# Quasi-static exchange noise in CZ, root-SWAP and SWAP

## Result

Two electron spins are coupled by an exchange energy $J$. During one gate, $J$ is too large or too small by a fixed fraction $\eta$, which varies from one run to the next. Let $r=\sqrt{\langle\eta^2\rangle}$, so that $r=\sigma_J/J$ when $\eta$ has zero mean. For small $r$ the average gate infidelities are

| Gate | Exchange angle $\theta$ | Average infidelity |
|---|---|---|
| CZ, Ising limit | $\pi$ | $\pi^2r^2/20$ |
| root-SWAP | $\pi/2$ | $3\pi^2r^2/80$ |
| SWAP | $\pi$ | $3\pi^2r^2/20$ |

At fixed $r$, none of them depends on the gate duration.

## Model and conventions

Spin operators are dimensionless, $\mathbf S_i=\boldsymbol\sigma_i/2$, and $X,Y,Z$ are the Pauli matrices. A product such as $ZZ$ acts with the first factor on spin 1 and the second on spin 2. The coupling is

$$H(t)=J(t)\,G,\qquad \theta=\frac1\hbar\int J(t)\,dt .$$

**Exchange gates.** The Zeeman energies of the two spins are equal. The Zeeman term is then proportional to the total $S_z$, which commutes with $\mathbf S_1\cdot\mathbf S_2$, and a common rotating frame removes it. This leaves $G=\mathbf S_1\cdot\mathbf S_2$, with eigenvalue $1/4$ on the three triplets and $-3/4$ on the singlet. At $\theta=\pi$ the singlet acquires a factor $-1$ relative to the triplets, which is SWAP up to a global phase. Half that angle gives root-SWAP.

**Ising-limit CZ.** The Zeeman energies differ by $\Delta>0$. For constant $J$, the two antiparallel states have energies

$$-\frac J4\pm\frac12\sqrt{\Delta^2+J^2}.$$

The gate lasts $t=\pi\hbar/J$. Compared with the energies $-J/4\pm\Delta/2$, the square root adds phases of magnitude

$$\frac{\pi(\sqrt{\Delta^2+J^2}-\Delta)}{2J},$$

which vanish as $J/\Delta\to0$. The probability of a spin exchange is at most $J^2/(\Delta^2+J^2)$ and vanishes too. Taking this limit before the small-noise limit leaves $G=S_{1z}S_{2z}=ZZ/4$, apart from known single-spin phases. At $\theta=\pi$,

$$\mathrm{CZ}=e^{-i\pi/4}\,e^{i\pi(Z_1+Z_2)/4}\,e^{-i\pi ZZ/4},$$

where $Z_i$ acts on spin $i$. The single-spin rotations are taken as free of error.

**Error operator.** Noise replaces $J(t)$ by $(1+\eta)J(t)$, with the same $\eta$ throughout the gate. Since $G$ does not change in time, the noisy gate is the ideal gate times

$$V=e^{-i\varepsilon G},\qquad \varepsilon=\theta\eta .$$

The average fidelity is $|\langle\psi|V|\psi\rangle|^2$, averaged uniformly over all pure two-spin states and then over $\eta$. The duration enters through $\theta$ alone, and each gate fixes $\theta$.

## Route 1: weights of Pauli errors

Expand the error operator in the 16 two-spin Pauli products, $V=\sum_P c_PP$. Unitarity gives $\sum_P|c_P|^2=1$. The process fidelity is the weight of the identity, $F_{\rm p}=|c_I|^2=|\mathrm{Tr}\,V|^2/16$. The Horodecki–Nielsen relation for dimension $d$ connects it to the average fidelity:

$$\bar F=\frac{dF_{\rm p}+1}{d+1}.$$

With $d=4$ this gives

$$1-\bar F=\frac45\sum_{P\ne I}|c_P|^2 .$$

It remains to find the weight of the non-identity terms.

**Exchange gates.** The SWAP operator is $W=(I+XX+YY+ZZ)/2$, and $W^2=I$. Because $\mathbf S_1\cdot\mathbf S_2=W/2-I/4$,

$$V=e^{i\varepsilon/4}\left[\cos\frac\varepsilon2\,I-i\sin\frac\varepsilon2\,W\right].$$

Each of $XX$, $YY$ and $ZZ$ has a coefficient of magnitude $\tfrac12|\sin(\varepsilon/2)|$. Their total weight is $\tfrac34\sin^2(\varepsilon/2)$, so

$$1-\bar F_{\rm ex}=\frac35\sin^2\frac\varepsilon2 .$$

**Ising gate.** Since $(ZZ)^2=I$,

$$V=\cos\frac\varepsilon4\,I-i\sin\frac\varepsilon4\,ZZ .$$

The error weight is $\sin^2(\varepsilon/4)$, and

$$1-\bar F_{\rm CZ}=\frac45\sin^2\frac\varepsilon4 .$$

**Average over the noise.** For every real $x$, $x^2-x^4/3\le\sin^2x\le x^2$. Inserting $x=\varepsilon/2$ and $x=\varepsilon/4$, and averaging, gives

$$\langle1-\bar F_{\rm ex}\rangle=\frac{3\theta^2r^2}{20}\,(1-\delta_{\rm ex}),\qquad 0\le\delta_{\rm ex}\le\frac{\theta^2\langle\eta^4\rangle}{12\,r^2},$$

$$\langle1-\bar F_{\rm CZ}\rangle=\frac{\theta^2r^2}{20}\,(1-\delta_{\rm CZ}),\qquad 0\le\delta_{\rm CZ}\le\frac{\theta^2\langle\eta^4\rangle}{48\,r^2}.$$

If $\langle\eta^4\rangle/r^2\to0$ as $r\to0$, both corrections vanish. Setting $\theta=\pi/2$ and $\theta=\pi$ in the first line gives $3\pi^2r^2/80$ for root-SWAP and $3\pi^2r^2/20$ for SWAP. Setting $\theta=\pi$ in the second gives $\pi^2r^2/20$ for CZ.

Because the corrections cannot be negative, the three expressions are also upper bounds when $r$ is the root-mean-square fractional error.

## Route 2: variance of the generator in a random state

This route starts from the definition of the average fidelity and uses neither the Pauli expansion nor the process fidelity.

**One state.** In both models $G$ has two distinct eigenvalues, separated by a gap $g$. Let $p$ be the probability that $|\psi\rangle$ lies in one chosen eigenspace, of dimension $m$. Up to a phase, the overlap is $1-p+pe^{\pm ig\varepsilon}$. Therefore

$$1-|\langle\psi|V|\psi\rangle|^2=2p(1-p)\,[1-\cos(g\varepsilon)]
=\varepsilon^2g^2p(1-p)+O(\varepsilon^4).$$

The factor $g^2p(1-p)$ is the variance of $G$ in the state $|\psi\rangle$. Since $2p(1-p)\le1/2$, the remainder is at most $g^4\varepsilon^4/48$ in magnitude. A state inside one eigenspace has zero variance and acquires a global phase.

**All states.** A uniformly distributed state is obtained by drawing four independent complex Gaussian amplitudes and normalising the vector. Scale the Gaussians so that their squared magnitudes $y_i$ have mean 1. The $y_i$ are then independent and exponentially distributed. Their sum $Y$ has mean 4 and variance 4, hence

$$\langle Y^2\rangle=4^2+4=20 .$$

The normalised populations $x_i=y_i/Y$ are independent of $Y$, because the direction of a Gaussian vector is independent of its length. For $i\ne j$,

$$1=\langle y_iy_j\rangle=\langle Y^2\rangle\langle x_ix_j\rangle
\quad\Rightarrow\quad \langle x_ix_j\rangle=\frac1{20}.$$

Choose the basis along the eigenspaces of $G$. The product $p(1-p)$ is then a sum of $m(4-m)$ terms $x_ix_j$, one index inside the chosen eigenspace and one outside. So

$$\langle p(1-p)\rangle=\frac{m(4-m)}{20}.$$

Averaging over $\eta$ as well, with $\langle\varepsilon^2\rangle=\theta^2r^2$, gives

$$\langle1-\bar F\rangle\simeq\theta^2r^2\,g^2\,\frac{m(4-m)}{20}.$$

**The three gates.** For exchange, choose the singlet: $m=1$ and $g=1$. The coefficient of $\theta^2r^2$ is $3/20$. Root-SWAP then has infidelity $3\pi^2r^2/80$ and SWAP has $3\pi^2r^2/20$. For the Ising coupling, $m=2$ and $g=1/2$. The coefficient is $\tfrac14\cdot\tfrac4{20}=1/20$, and CZ has infidelity $\pi^2r^2/20$.

This separates two influences. The Ising coupling has the larger mean of $p(1-p)$, $1/5$ against $3/20$, but its squared gap is four times smaller. At equal angle, its infidelity is one third of the exchange value.

## What each route assumes

Both routes share these premises:

- The fractional error $\eta$ is constant during a gate and multiplies the whole pulse.
- The generator $G$ is fixed, and pulse timing and single-spin operations have no error.
- The state stays in the two-spin space.
- In the small-noise limit, $\langle\eta^4\rangle/r^2\to0$.

They differ in what they add:

| | Route 1 | Route 2 |
|---|---|---|
| Theorem used | Horodecki–Nielsen relation | Independence of length and direction of a Gaussian vector |
| Property of $G$ used | Pauli form of $W$ and $ZZ$ | Gap and eigenspace dimensions |
| Small-noise step | After the average over states | Before the average over states |
| Outcome | Closed form in $\varepsilon$, then the limit | The limit directly |

## Worked case: root-SWAP in a model GaAs double dot

The detuning voltage $v$ controls exchange through $J(v)=J_0e^{v/v_0}$. The model sets the nuclear-field difference between the dots to zero. Its voltage scale is assumed to be $v_0=$ 0.2 mV, and its operating point is assumed to be $J/h=$ 100 MHz. The detuning noise is Gaussian with zero mean and standard deviation $\sigma_v=$ 5 µV.

A static voltage error $\delta v$ gives

$$1+\eta=e^{\delta v/v_0}$$

at every point of the pulse, so the premise of one common factor holds for any pulse shape. To first order $\eta=\delta v/v_0$, and

$$r\simeq\frac{\sigma_v}{v_0}.$$

This is 2.50 %. With this $r$ the three limits are:

| Gate | Infidelity in the model |
|---|---|
| CZ, with $J/\Delta\to0$ | 3.08 × 10⁻⁴ |
| root-SWAP | 2.31 × 10⁻⁴ |
| SWAP | 9.25 × 10⁻⁴ |

For root-SWAP, the closed form of Route 1 can also be averaged over the Gaussian voltage noise with the full exponential. The result is 2.31 × 10⁻⁴, which differs from the limit by 0.071 %.

**Gate speed.** A square root-SWAP pulse lasts $t=\pi\hbar/(2J)$. Raising the detuning by $v_0\ln10$, which is 0.461 mV, makes $J$ ten times larger:

| $J/h$ (GHz) | $\sigma_J/h$ (MHz) | Duration (ns) | Infidelity |
|---|---|---|---|
| 0.100 | 2.50 | 2.50 | 2.31 × 10⁻⁴ |
| 1 | 25 | 0.250 | 2.31 × 10⁻⁴ |

The absolute exchange noise grows by the factor by which the duration shrinks. The angle error $\sigma_Jt/\hbar=\pi r/2$ stays the same. If $\sigma_J$ were fixed instead, $r$ would fall as $1/J$ and the infidelity as $1/J^2$.

**Noise budget.** Solving the root-SWAP limit for the voltage noise gives

$$\sigma_v=v_0\sqrt{\frac{80\,(1-\bar F)}{3\pi^2}} .$$

An infidelity of 0.01 % requires $\sigma_v=$ 3.29 µV in this model, which is below the stated noise.

At the stated noise all three gates lie above the target infidelity of 0.01 %, and as the noise is reduced root-SWAP reaches it first and SWAP last. The curves are the small-noise limits plotted against $\sigma_v$, with the voltage scale held at $v_0=$ 0.2 mV.

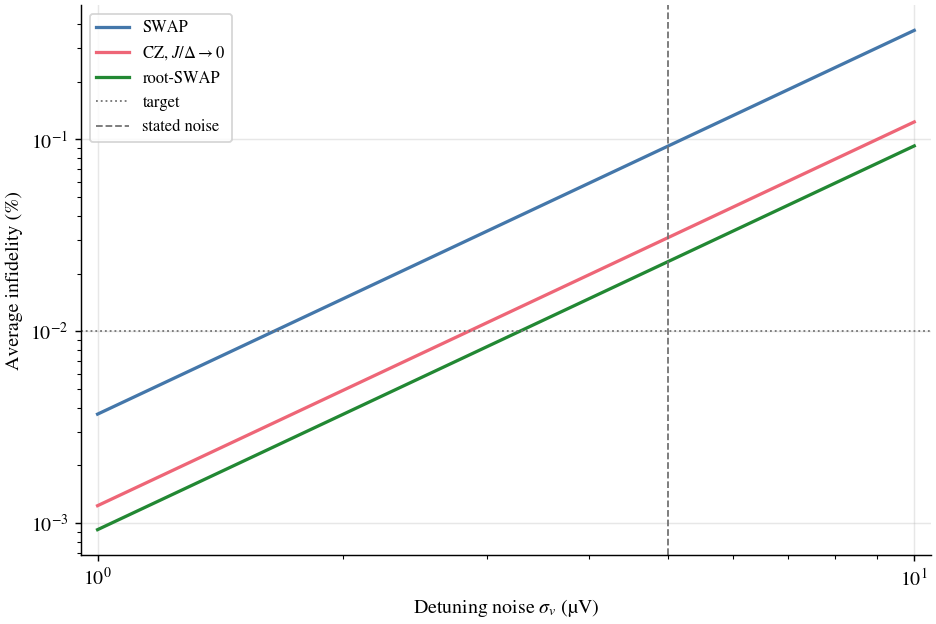

**Two root-SWAPs in a row.** If $\eta$ is the same in both gates, the angle errors add to $\pi\eta$. The infidelity is that of SWAP, four times the single-gate value. If the two values of $\eta$ are independent with zero mean, the variances add:

$$\langle\varepsilon^2\rangle=2\left(\frac\pi2\right)^2r^2=\frac{\pi^2r^2}2 .$$

The infidelity is then $3\pi^2r^2/40$, twice the single-gate value.